# Mirror test on the [110] bond

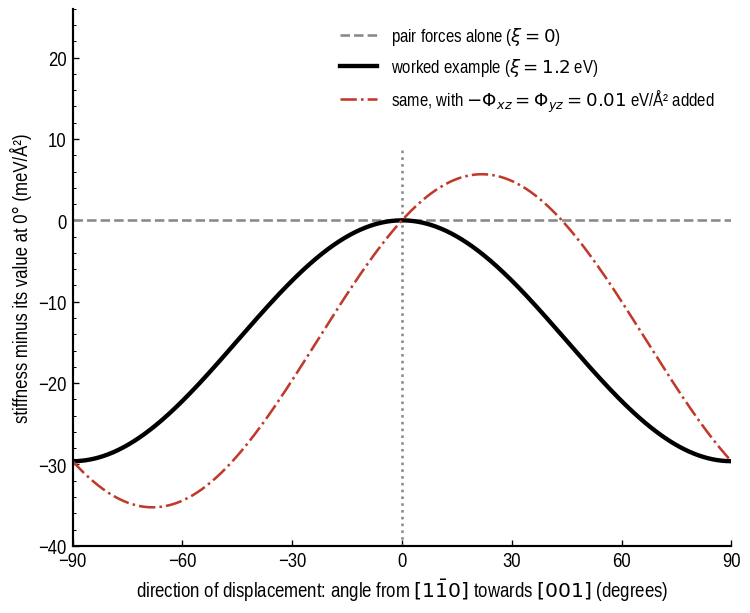

Model fcc crystal, pair plus many-body energy, round parameters that fit no particular metal. I took one nearest-neighbour bond along $[110]$ and turned the relative displacement of its two atoms through the plane across the bond. The stiffness is the curvature of the bond's energy along that displacement.

Fold the plot along the dotted line. The black curve lands on itself; the red one doesn't. Yet red and black meet at 0° and at both ends.

Suspicion: this is the mirror $z\to-z$ at work. It leaves the bond in place and sends angle $\theta$ to $-\theta$, so the stiffness must be even. The red curve has force-constant elements put in by hand, $-\Phi_{xz}=\Phi_{yz}=\delta$, with $\delta=10$ meV/Å². They couple $[1\bar10]$ to $[001]$ and should add

$$\sqrt2\,\delta\sin2\theta,$$

which is odd, and zero exactly where the curves meet.

Quick check on red at ±45°. I read about −1 at +45° and −29 at −45°.

- Half the difference: $(-1+29)/2=14$. Expected: $\sqrt2\times10=14.1$. Good.
- Half the sum: this should be the curve without the addition. Go to black at 45° and compare. Good again.

So the forbidden elements are the part that fails to fold. They also tilt the principal axes: the red maximum gives the new angle directly.

But which mirror did I test? Exchanging $x$ and $y$ also keeps the bond, and reverses $[1\bar10]$. That takes $\theta$ to $180^\circ-\theta$, the same line as $-\theta$. Either mirror alone would make black even.

Worse, try $\Phi_{xz}=\Phi_{yz}$ instead. Along $[1\bar10]$ the two contributions cancel, so this scan would never notice them. The $x\leftrightarrow y$ mirror allows that pair; $z\to-z$ forbids it.

Next: scan from $[110]$ towards $[001]$, where the two contributions add. An even curve there would mean $\Phi_{xz}=-\Phi_{yz}$. Black's evenness here already means $\Phi_{xz}=\Phi_{yz}$. Only zero satisfies both, and that is all $z\to-z$ asks of this symmetric matrix.